# Choosing a tunnel gap for a 1.5 mrad spin rotation

The aim is a vacuum gap that turns a transmitted electron's spin by at least 1.5 mrad towards the field axis $z$, while the transmission probability $T$ stays at or above $10^{-6}$. The map treats a rectangular barrier of height $V$, with electron energy $E$ and a 10 T field confined to the gap, which is a thought experiment.

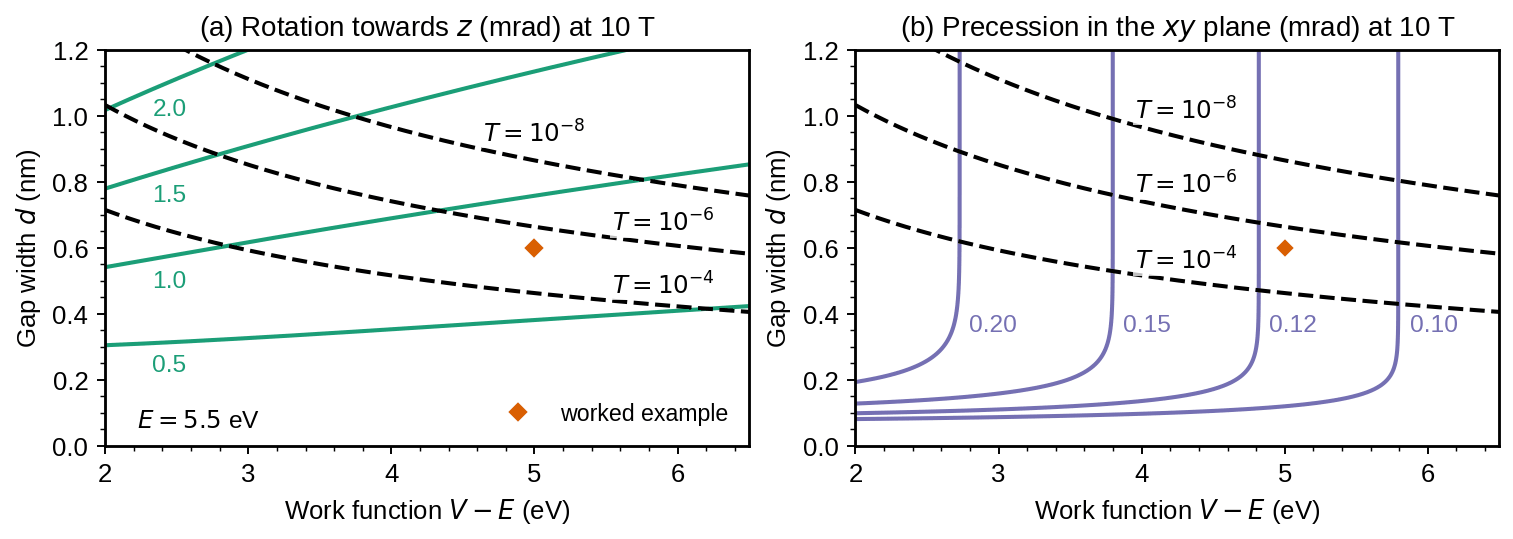

**Starting point.** In panel (a), follow the middle dashed curve leftwards from the 1.0 mrad contour, which it meets near 4.3 eV. Along this curve the rotation grows roughly as $1/(V-E)$, so 1.5 mrad should need about $4.3/1.5 \approx 2.9$ eV. Take the exact work function and width from the crossing itself. It calls for a low-work-function coating, not bare gold.

**Next calculation.** Add image forces, which round the barrier. Keep the chosen work function and scan the width by ±0.2 nm around the crossing. Repeat the scan with the image potential cut off at the band bottom and at $E$, because the rotation depends on that choice.

**Decision.** Accept a width only if it meets both targets with both cut-offs. If none does, lower the work function by 0.2 eV and scan again: in panel (a), that move opens the wedge between the 1.5 mrad contour and the $T=10^{-6}$ curve.